# Matching a laser waist to a chip waist with one lens

A polymer lens in air couples a vertical-cavity laser at 850 nm to a silicon nitride chip. The model assumes a laser waist $w_1$ of 2.5 µm, an accepted waist $w_2$ in air at the chip of 5 µm, and a focal length $f$ of 50 µm. Waists are $1/e^2$ intensity radii. The beams are paraxial, circular Gaussians, and the lens is thin, converging, lossless, free of aberrations and wide enough not to clip the beam.

**Question.** The lens and chip are aligned for perfect waist matching. One parameter then changes and the others stay fixed. How must the distances $d_1$ (laser waist to lens) and $d_2$ (lens to chip waist) change to restore the match?

## The matching condition

Let $q=z+iz_R$, with $z$ measured from the waist along the propagation direction and $z_R=\pi w^2/\lambda$. The beam starts with $q=iz_1$ and must arrive with $q=iz_2$, where $z_{1,2}=\pi w_{1,2}^2/\lambda$. Propagation over $d_1$, through the lens and over $d_2$ gives

$$iz_2=\frac{(1-d_2/f)\,iz_1+d_1+d_2-d_1d_2/f}{1-d_1/f-iz_1/f}.$$

Multiply by the denominator and separate real and imaginary parts:

$$(d_1-f)(d_2-f)=f^2-z_1z_2,\qquad z_2(d_1-f)=z_1(d_2-f).$$

By the second relation the offsets $d_1-f$ and $d_2-f$ never have opposite signs, so their product cannot be negative. With $f_0=\sqrt{z_1z_2}$ this requires

$$f\ge f_0=\frac{\pi w_1w_2}{\lambda}.$$

Define $h=\sqrt{f^2-f_0^2}$. Since $z_1/z_2=w_1^2/w_2^2$, the distances are

$$d_1=f+s\,\frac{w_1}{w_2}h,\qquad d_2=f+s\,\frac{w_2}{w_1}h,\qquad s=\pm1,$$

with the same $s$ in both. A negative distance would denote a virtual waist. This page uses $s=+1$, for which both distances are positive.

For the starting design, $f_0$ is 46.2 µm and $h$ is 19.1 µm. The lens sits at $d_1$ = 59.6 µm and $d_2$ = 88.2 µm.

## Predict first

**Longer wavelength.** $f_0$ falls as $1/\lambda$, so $h$ grows. The waist ratios are unchanged, so both distances increase. For a small change,

$$\frac{\delta h}{h}=\frac{f_0^2}{h^2}\frac{\delta\lambda}{\lambda}.$$

The amplification factor $f_0^2/h^2$ is 5.84 here. Since $\delta d_1=(w_1/w_2)\delta h$ and $\delta d_2=(w_2/w_1)\delta h$, the chip distance shifts $(w_2/w_1)^2$ times as much as the laser distance.

**Longer focal length.** Both $f$ and $h$ grow, so both distances increase by more than $\delta f$:

$$\delta d_1=\left(1+\frac{w_1}{w_2}\frac fh\right)\delta f,\qquad \delta d_2=\left(1+\frac{w_2}{w_1}\frac fh\right)\delta f.$$

**Larger chip waist.** $f_0$ grows and $h$ shrinks. In $d_1$ the factor $w_1/w_2$ also shrinks, so $d_1$ decreases. In $d_2$ the factor $w_2/w_1$ grows, and the two effects compete:

$$\delta d_1=-\frac{w_1}{w_2}\frac{f^2}{h}\frac{\delta w_2}{w_2},\qquad \delta d_2=\frac{w_2}{w_1}\frac{f^2-2f_0^2}{h}\frac{\delta w_2}{w_2}.$$

Here $f<\sqrt2\,f_0$, so the loss in $h$ wins: the chip must move closer to the lens, although its target waist is larger.

## Then calculate

The first-order columns use the formulas above. The full columns recompute both distances from the matching condition and subtract the starting values. All shifts are in µm; a positive shift means a longer distance.

| Change | $\delta d_1$, first order | $\delta d_1$, full | $\delta d_2$, first order | $\delta d_2$, full |
|---|---:|---:|---:|---:|
| $\lambda$ to 860 nm | 0.657 | 0.625 | 2.63 | 2.50 |
| $f$ to 51 µm | 2.31 | 2.24 | 6.23 | 5.96 |
| $w_2$ to 5.1 µm | −1.31 | −1.37 | −3.70 | −4.14 |

The full calculation confirms every predicted sign. In each row the chip distance shifts more than the laser distance.

## One change that no realignment can repair

Now let the chip waist grow to 5.6 µm. Since $f_0\propto w_2$, the prediction is that the margin $f-f_0$ shrinks and may vanish. The calculation gives a new $f_0$ of 51.7 µm, which exceeds $f$. Neither sign of $s$ gives real distances.

With the original lens, laser waist and wavelength, the largest matched waist follows from $f_0=f$:

$$w_{2,\max}=\frac{\lambda f}{\pi w_1}.$$

Its value is 5.41 µm, reached at $d_1=d_2=f$. Matching the larger chip waist requires a lens with a focal length of at least the new $f_0$.

Whereas the laser distance $d_1$ falls throughout as the accepted waist $w_2$ grows, the chip distance $d_2$ first rises and then falls; both are plotted for $s=+1$, with $\lambda$ = 850 nm, $w_1$ = 2.5 µm and $f$ = 50 µm held fixed. The starting design lies on the falling part of the $d_2$ curve, and both distances drop steeply towards $f$ as $w_2$ approaches its limit of 5.41 µm.

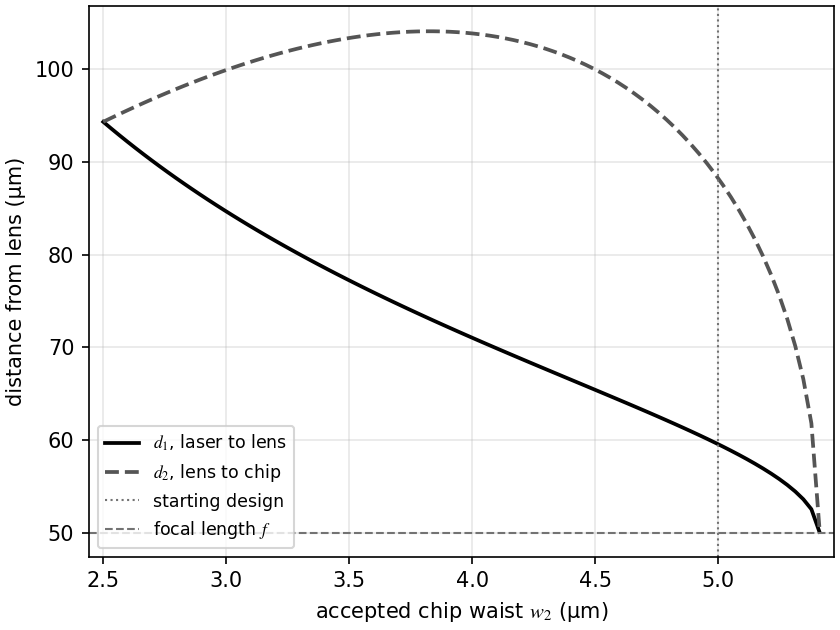

